# Chemical potential and ideal-gas statistics in the Gibbs ensemble

Two periodic boxes at temperature $T$ share $N$ identical classical molecules and a total volume $V$. Box 1 holds $n_1$ molecules in a volume $V_1$, and box 2 holds $n_2=N-n_1$ molecules in $V_2=V-V_1$. Molecules in different boxes do not interact. We write $\beta=1/kT$, with $k$ Boltzmann's constant, and $\Lambda=h/\sqrt{2\pi mkT}$ for the thermal wavelength at molecular mass $m$. Each molecule is a single site. An internal partition function $q(T)$ that is independent of the surroundings would add $-kT\ln q$ to every chemical potential; we set $q=1$.

With positions $\mathbf s$ scaled to the unit cube, box $i$ with $n$ molecules and potential energy $U_i$ has the canonical partition function

$$Q_i(n,V_i)=\frac{V_i^{\,n}}{\Lambda^{3n}\,n!}\int d\mathbf s^n\,e^{-\beta U_i},\qquad Q_i(0,V_i)=1. \tag{1}$$

The Gibbs ensemble sums over all divisions of the molecules, empty boxes included, and integrates with uniform measure in $V_1$:

$$Q_G(N)=\frac1{V_0}\sum_{n_1=0}^{N}\int_0^V dV_1\,Q_1(n_1,V_1)\,Q_2(N-n_1,V-V_1). \tag{2}$$

The constant volume $V_0$ makes $Q_G$ dimensionless and cancels from all averages.

## Problem 1. Moves that sample the ensemble

Find the Metropolis acceptance probabilities for a volume exchange and for a molecule transfer.

**Solution.** An unordered set of positions corresponds to $n_1!\,n_2!$ labelled configurations. By (1) and (2), its weight is therefore proportional to $V_1^{n_1}V_2^{n_2}e^{-\beta U}$, with $U=U_1+U_2$.

A volume move proposes a symmetric step $V_1\to V_1'$ at fixed scaled positions and fixed $V$. With $\Delta U$ the change in $U$, detailed balance is satisfied by

$$A_{\rm vol}=\min\left[1,\left(\frac{V_1'}{V_1}\right)^{n_1}\left(\frac{V_2'}{V_2}\right)^{n_2}e^{-\beta\Delta U}\right].$$

A transfer picks the donor box with probability 1/2, picks one of its molecules at random, and places it at a uniformly random position in the other box. For a transfer from box 2 to box 1 the proposal density is $1/(2n_2)$, and for its reverse it is $1/[2(n_1+1)]$. The weight changes by the factor $(V_1/V_2)e^{-\beta\Delta U}$, so

$$A_{2\to1}=\min\left[1,\frac{n_2V_1}{(n_1+1)V_2}\,e^{-\beta\Delta U}\right]. \tag{3}$$

Exchanging the labels gives $A_{1\to2}$. A volume step outside $0<V_1<V$ is rejected, and so is a transfer from an empty box. After any rejection the current state is counted again.

## Problem 2. Statistics of the ideal gas

For $U=0$, find the distribution of $x=V_1/V$, the distribution of $n_1$ at given $x$, and the overall distribution of $n_1$.

**Solution.** The binomial theorem does the sum in (2):

$$\sum_{n_1=0}^N\frac{V_1^{n_1}V_2^{N-n_1}}{n_1!\,(N-n_1)!}=\frac{V^N}{N!},\qquad Q_G(N)=\frac{V^{N+1}}{V_0\,\Lambda^{3N}N!}. \tag{4}$$

Dividing each term of (2) by $Q_G$ gives the joint distribution, discrete in $n_1$ and a density in $x$:

$$f(n_1,x)=\binom{N}{n_1}x^{n_1}(1-x)^{N-n_1}. \tag{5}$$

Its sum over $n_1$ is 1 for every $x$, so **$V_1/V$ is uniform** between 0 and 1. The conditional distribution is then (5) itself: **at given $V_1$, $n_1$ is binomial**, with mean $Nx$ and variance $Nx(1-x)$.

To integrate over $x$, use Euler's beta integral for non-negative integers $a$ and $b$,

$$\int_0^1x^a(1-x)^b\,dx=\frac{a!\,b!}{(a+b+1)!}. \tag{6}$$

The factorials cancel those of the binomial coefficient and leave

$$P(n_1)=\frac1{N+1},\qquad n_1=0,1,\dots,N. \tag{7}$$

Thus **$n_1$ is uniform**, and an empty box 1 is as probable as any other occupancy.

## Problem 3. A check that includes empty boxes

A faulty code avoids attempts on an empty donor: when one box is empty, it picks the other as donor with probability 1. It still accepts with (3). What histogram of $n_1$ does it produce for an ideal gas with $N\ge2$?

**Solution.** The proposal probability for leaving an empty state has doubled, while that for entering it is unchanged. Detailed balance now holds with the weights of $n_1=0$ and $n_1=N$ halved. Volume moves leave $n_1$ unchanged, so they preserve these altered weights.

The $N-1$ interior bins have relative weight 1 and the two end bins have weight 1/2, for a total of $N$. Hence

$$P(0)=P(N)=\frac1{2N},\qquad P(n_1)=\frac1N\quad\text{for }0<n_1<N.$$

For $N$ = 8, a correct code gives 0.111 in every bin. The faulty code gives 0.0625 in the end bins and 0.125 in the others. Its interior is still flat, so a flatness test has to include the empty boxes to detect this fault.

## Problem 4. The chemical potential from test insertions

For interacting molecules, define the chemical potential at fixed $V$ and $T$ by

$$\mu=-kT\ln\frac{Q_G(N+1)}{Q_G(N)}. \tag{8}$$

Express it through test insertions into box 1.

**Solution.** Let $\Delta u$ be the energy change on adding a test molecule at a uniformly random position in box 1, with the other molecules held fixed. Splitting the energy of $n+1$ molecules into $U_1+\Delta u$ in (1) gives

$$Q_1(n+1,V_1)=Q_1(n,V_1)\,\frac{V_1}{\Lambda^3(n+1)}\left\langle e^{-\beta\Delta u}\right\rangle_{n,V_1}, \tag{9}$$

where the average is canonical and includes the test position.

Now write (2) for $N+1$ molecules and set aside the term in which box 1 is empty. That term equals $p_0\,Q_G(N+1)$, where $p_0$ is the probability of an empty box 1 in the ensemble of $N+1$ molecules. In the remaining terms, write the occupancy of box 1 as $n+1$:

$$(1-p_0)\,Q_G(N+1)=\frac1{V_0}\sum_{n=0}^{N}\int_0^V dV_1\,Q_1(n+1,V_1)\,Q_2(N-n,V-V_1).$$

Insert (9) and divide by $Q_G(N)$. The right side becomes $W/\Lambda^3$, with

$$W=\left\langle\frac{V_1\,e^{-\beta\Delta u}}{n_1+1}\right\rangle$$

averaged over the Gibbs ensemble of $N$ molecules. Both $V_1$ and $n_1$ fluctuate, so they stay inside the average. The sum starts at $n=0$, so states with an empty box 1 count in $W$. Taking the logarithm gives

$$\boxed{\;\mu_W=-kT\ln\left[\frac1{\Lambda^3}\left\langle\frac{V_1\,e^{-\beta\Delta u}}{n_1+1}\right\rangle\right],\qquad \mu=\mu_W+kT\ln(1-p_0)\;} \tag{10}$$

The insertion value $\mu_W$ exceeds $\mu$ by $-kT\ln(1-p_0)$, because adding a molecule to box 1 cannot produce a state in which that box is empty. The two coincide in the limit $p_0\to0$.

The derivation used the form (1) for box 1 and left $Q_2$ arbitrary. We say that the boxes *keep their identity* when box 1 is vapour and box 2 is liquid in all states that carry weight, for both $N$ and $N+1$ molecules. In that case $W$ is an average over vapour states, and for $p_0\to0$ the chemical potential of the vapour is $\mu_W$.

## Problem 5. Testing the formula on the ideal gas

Evaluate (10) for $U=0$ and compare it with (8). Does $W$ reveal the fault of Problem 3?

**Solution.** From (5), (6) and (7), the mean volume at given $n_1$ is

$$\langle V_1\rangle_{n_1}=V(N+1)\binom N{n_1}\frac{(n_1+1)!\,(N-n_1)!}{(N+2)!}=V\,\frac{n_1+1}{N+2}.$$

Since $\Delta u=0$, every occupancy has the same mean of $V_1/(n_1+1)$, and $W=V/(N+2)$. Equation (7) for $N+1$ molecules gives $p_0=1/(N+2)$. Therefore

$$\mu_W=kT\ln\frac{(N+2)\Lambda^3}{V},\qquad \mu=kT\ln\frac{(N+1)\Lambda^3}{V}.$$

Equation (4) gives $Q_G(N+1)/Q_G(N)=V/[(N+1)\Lambda^3]$, and hence the same $\mu$ directly from (8). For $N$ = 8, the offset $\mu_W-\mu$ is 0.105 $kT$.

The faulty code changes the probabilities of the occupancies but leaves the distribution of $V_1$ at each occupancy intact. It therefore returns the correct $W$, and the histogram of $n_1$ is a separate test.

## Problem 6. An ethane vapour box with few molecules

Model a supply of ethane process gas as saturated vapour (box 1) over its liquid (box 2), with $m$ = 30 amu, $T$ = 200 K and $N$ = 80. Treat the vapour as ideal, with an assumed bulk saturation density $\rho_s$ = 0.08 nm⁻³. Treat the liquid as incompressible, with an assumed volume per molecule $v$ = 0.1 nm³. The results belong to this model, whose boxes keep their identity by construction.

Find $\mu_W$ and $\mu$ for several total volumes. How many molecules must the vapour box hold on average for $\mu_W-\mu$ to stay below 0.01 $kT$?

**Solution.** Write the Helmholtz energy per molecule of the liquid as $kT\ln(z\Lambda^3)$, which defines a constant $z$ with the dimension of a density. The liquid box is then described by

$$Q_2(n_2,V_2)=V_0\,\delta(V_2-n_2v)\,(z\Lambda^3)^{-n_2}.$$

At bulk coexistence the pressure is $\rho_skT$. The chemical potential of the liquid, $kT\ln(z\Lambda^3)+\rho_skTv$, must equal that of the vapour, $\mu_s=kT\ln(\rho_s\Lambda^3)$. This fixes $z=\rho_se^{-\rho_sv}$. With $kT$ = 17.23 meV and $\Lambda$ = 0.0225 nm, the bulk value is $\mu_s$ = -239.62 meV.

The delta function ties the vapour volume to the occupancy $n$ of box 1: $V_1(n)=V-(N-n)v$. For $V>(N+1)v$ this volume is positive in both ensembles, and (2) becomes

$$Q_G(N)=(z\Lambda^3)^{-N}S_N,\qquad S_N=\sum_{n=0}^N\frac{[zV_1(n)]^n}{n!}.$$

The probability $P(n)$ is the term of index $n$ divided by $S_N$. The sum $S_{N+1}$ is formed in the same way, with $N+1$ replacing $N$ in $V_1(n)$ as well. Since $\Delta u=0$ in the vapour,

$$W=\sum_{n=0}^NP(n)\,\frac{V_1(n)}{n+1},\qquad p_0=\frac1{S_{N+1}}.$$

The definition (8) gives a value that needs no insertions:

$$\mu=kT\ln(z\Lambda^3)-kT\ln\frac{S_{N+1}}{S_N}.$$

Evaluating the finite sums gives the following table.

| $V$ (nm³) | $\langle n_1\rangle$ | $p_0$ | $\mu_W$ (meV) | $\mu$ from (10) (meV) | $\mu$ from (8) (meV) |
|---|---|---|---|---|---|
| 20 | 0.976 | 0.3829 | -231.30 | -239.62 | -239.62 |
| 30 | 1.78 | 0.1720 | -236.37 | -239.62 | -239.62 |
| 60 | 4.20 | 0.0156 | -239.35 | -239.62 | -239.62 |
| 100 | 7.43 | 0.0006 | -239.61 | -239.62 | -239.62 |

The last two columns agree with each other and with $\mu_s$ in every row. The drift of $\mu_W$ with box size is therefore the empty-box term of (10).

In the smallest system, $\mu_W$ is too high by 8.32 meV. Reading it as an ideal-gas chemical potential gives a saturation density $1/W$ that is too high by 62.0 %. Discarding the samples with an empty vapour box from $W$, and renormalising the rest, raises the offset to 15.5 meV.

By (10), the condition $\mu_W-\mu<\varepsilon kT$ is equivalent to $p_0<1-e^{-\varepsilon}$. For $\varepsilon$ = 0.01, the limit on $p_0$ is 0.00995. Setting $1/S_{N+1}$ equal to this limit gives $V$ = 65.6 nm³, where $\langle n_1\rangle$ = 4.66. The model ethane vapour box must hold more than 4.66 molecules on average for $\mu_W$ to meet the tolerance. For a smaller box, adding $kT\ln(1-p_0)$, with $p_0$ taken from the ensemble of $N+1$ molecules, recovers the chemical potential.

The plot below shows $\mu_W$ and $\mu$ from (10) against the total volume for $N$ = 80 and $T$ = 200 K, with a vertical line at $V$ = 65.6 nm³, beyond which $\mu_W$ meets the tolerance. The corrected value $\mu$ stays at the bulk value of -239.62 meV, while $\mu_W$ rises above it as the volume shrinks and the vapour box is more often empty. Discarding the empty-box samples from $W$ makes the error larger at every volume shown.

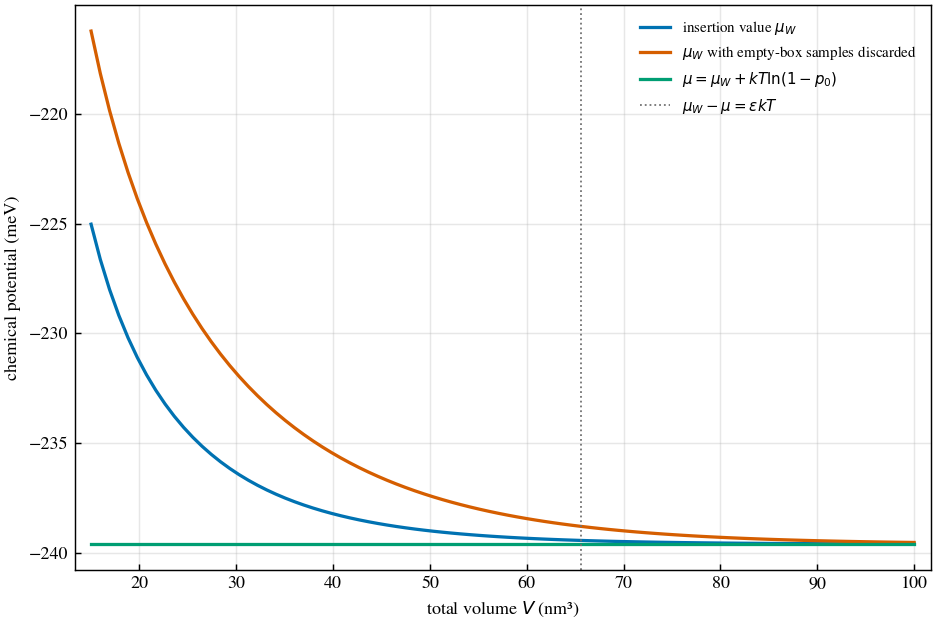

